Onset voltage of line tunnelling in a silicon-germanium source

PROBLEM

A gate overlaps the p-type source of an n-channel tunnel transistor. The source is a uniform Si₁₋ᵧGeᵧ layer, separated from the gate metal by hafnium oxide. A positive gate voltage bends the source bands downwards at the oxide. Electrons can then tunnel from valence states deeper in the source to conduction states nearer the oxide, along the gate field. This is line tunnelling.

Data for the device at 300 K:

• germanium fraction y = 0.5
• acceptor density N = 5 × 10¹⁹ cm⁻³, fully ionised
• source thickness t_s = 20 nm
• oxide thickness t_ox = 2 nm
• relative permittivity of the oxide κ_ox = 20 (assumed)
• flat-band voltage V_FB = −0.4 V (assumed)

Compiled values for the end members:

• fundamental gap: 1.12 eV for Si and 0.66 eV for Ge (Wing 2021)
• static relative permittivity: 11.7 for Si and 16.2 for Ge (Ioffe Institute)

The gap and the permittivity of the alloy are assumed to vary linearly with y between these values. The numerical results therefore belong to this model source.

(a) Derive the gate voltage V_on at which line tunnelling starts, and evaluate it.

(b) Find the shortest tunnelling path at V_on and at a gate voltage 0.3 V higher.

(c) By how much does V_on change if the acceptor density is 4.5 × 10¹⁹ cm⁻³ and V_FB stays the same?

Conventions and premises. Gate voltage V_G is measured from the source contact, and q > 0 is the elementary charge. Depth x runs from the oxide interface at x = 0 into the source. The potential ψ(x) is zero in the neutral source, and ψ_s = ψ(0) is the surface bending. The problem is one-dimensional. Holes are absent for 0 < x < W, and the source is neutral for x > W. Electron charge is neglected, also above onset. Conduction states begin at the classical band edge, so confinement is left out. Phonon energies are left out of the energy balance. Oxide and interface charges do not change with V_G, and their effect is contained in V_FB. Onset means the first overlap in energy of valence and conduction states, whatever their occupation.

SOLUTION

Model parameters

Linear interpolation gives the gap

E_g = (1 − y) E_g(Si) + y E_g(Ge) = 0.890 eV

and the relative permittivity κ_s = (1 − y) κ(Si) + y κ(Ge) = 13.9. With ε_s = κ_s ε₀, the source permittivity is 1.24 × 10⁻¹⁰ F m⁻¹. The oxide capacitance per area is

C_ox = κ_ox ε₀ / t_ox = 0.0885 F m⁻².

(a) Onset voltage

Step 1: the bending at onset. Let E_v0 be the valence-band edge in the neutral source. The band edges at depth x are

E_v(x) = E_v0 − qψ(x),
E_c(x) = E_v0 + E_g − qψ(x).

Since ψ falls from ψ_s to zero with depth, the highest valence-band edge is E_v0, and the lowest conduction-band edge is E_v0 + E_g − qψ_s. The two sets of states share an energy window of width qψ_s − E_g once this difference is positive. The window opens at

ψ_s = E_g/q = 0.890 V.

Step 2: the depletion charge. The space-charge density in the depleted layer is −qN, so Poisson's equation reads

d²ψ/dx² = qN/ε_s, with ψ(W) = 0 and ψ′(W) = 0.

Two integrations give

ψ(x) = qN(W − x)²/(2ε_s), hence ψ_s = qNW²/(2ε_s).

Solving for W gives W = √(2ε_s ψ_s/(qN)). The magnitude of the depletion charge per area is

Q_d = qNW = √(2ε_s qNψ_s).

Step 3: the gate voltage. By Gauss's law, the depletion charge adds a voltage Q_d/C_ox across the oxide, relative to flat band. The applied voltage beyond flat band is the sum of this drop and the surface bending:

V_G − V_FB = ψ_s + √(2ε_s qNψ_s)/C_ox.

The right side rises monotonically with ψ_s, so one gate voltage belongs to the onset bending. Inserting ψ_s = E_g/q cancels the charge q under the root:

V_on = V_FB + E_g/q + √(2ε_s N E_g)/C_ox.

Here E_g is an energy in joules. The root has the unit √(F m⁻¹ · m⁻³ · J) = C m⁻², because F · J = C². Division by F m⁻² gives volts.

Step 4: numbers. The depletion charge at onset is

Q_d = √(2ε_s N E_g) = 0.0420 C m⁻²,

and the oxide drop is Q_d/C_ox = 0.474 V. The three terms give

V_on = −0.4 V + 0.890 V + 0.474 V = 0.964 V.

(b) Shortest tunnelling path

An electron leaves the valence band at depth x₂ and enters the conduction band at the same energy at a smaller depth x₁. Equating E_v(x₂) and E_c(x₁) gives

ψ(x₁) − ψ(x₂) = E_g/q.

Define u = 1 − x/W, so that ψ = ψ_s u². The condition becomes u₁² − u₂² = E_g/(qψ_s), and the path length is

ℓ = W(u₁ − u₂) = W [u₁ − √(u₁² − E_g/(qψ_s))].

For u₂ > 0 its derivative with respect to u₁ is W(1 − u₁/u₂), which is negative because u₁ > u₂. The shortest path therefore has the largest possible u₁, namely u₁ = 1. It ends at the oxide interface:

ℓ_min = W [1 − √(1 − E_g/(qψ_s))].

At onset the inner root vanishes, so the path spans the whole depletion layer:

ℓ_min = W = √(2ε_s E_g/(q²N)) = 5.24 nm.

For the higher gate voltage, V_G = 1.26 V, the surface bending must be found first. With B = √(2ε_s qN)/C_ox = 0.502 V^(1/2), the voltage balance is a quadratic equation in √ψ_s. Its positive root is

√ψ_s = −B/2 + √(B²/4 + V_G − V_FB),

which gives ψ_s = 1.13 V. The depletion width is now 5.90 nm, less than the source thickness, as the solution requires. The path has shortened to

ℓ_min = 3.18 nm.

The depletion layer has widened while the shortest path has contracted: the larger field near the oxide supplies the potential difference E_g/q over a shorter distance.

While the depletion width W grows steadily with gate voltage, the shortest path ℓ_min shrinks, most steeply just above onset, where the two lengths start from the same value. Both are plotted against V_G − V_on for y = 0.5, N = 5 × 10¹⁹ cm⁻³, t_ox = 2 nm and κ_ox = 20.

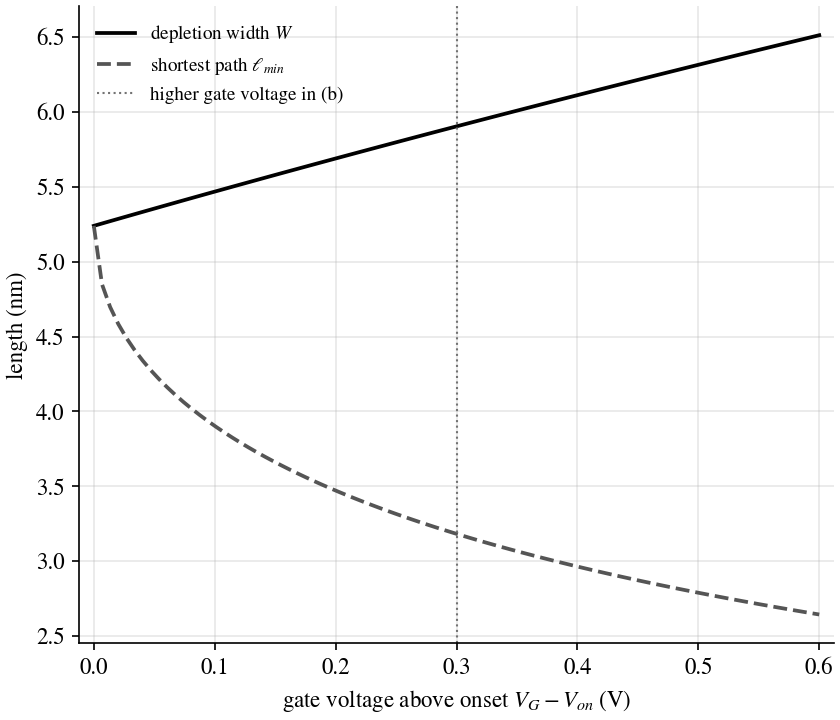

(c) Change of acceptor density

With V_FB, E_g and ε_s fixed, the doping enters V_on through the oxide drop, which is proportional to √N. For a new density N′ the shift is

ΔV_on = (Q_d/C_ox) [√(N′/N) − 1],

where Q_d belongs to the original density N. For N′ = 4.5 × 10¹⁹ cm⁻³ this gives

ΔV_on = 0.474 V × [√(0.900) − 1] = −24.3 mV.

The negative sign means an earlier onset. The required bending E_g/q is unchanged, but the less heavily doped source holds less depletion charge at that bending, so the oxide takes up less voltage.

RESULTS

(a) V_on = 0.964 V.
(b) ℓ_min = 5.24 nm at onset and 3.18 nm at the higher gate voltage.
(c) ΔV_on = −24.3 mV.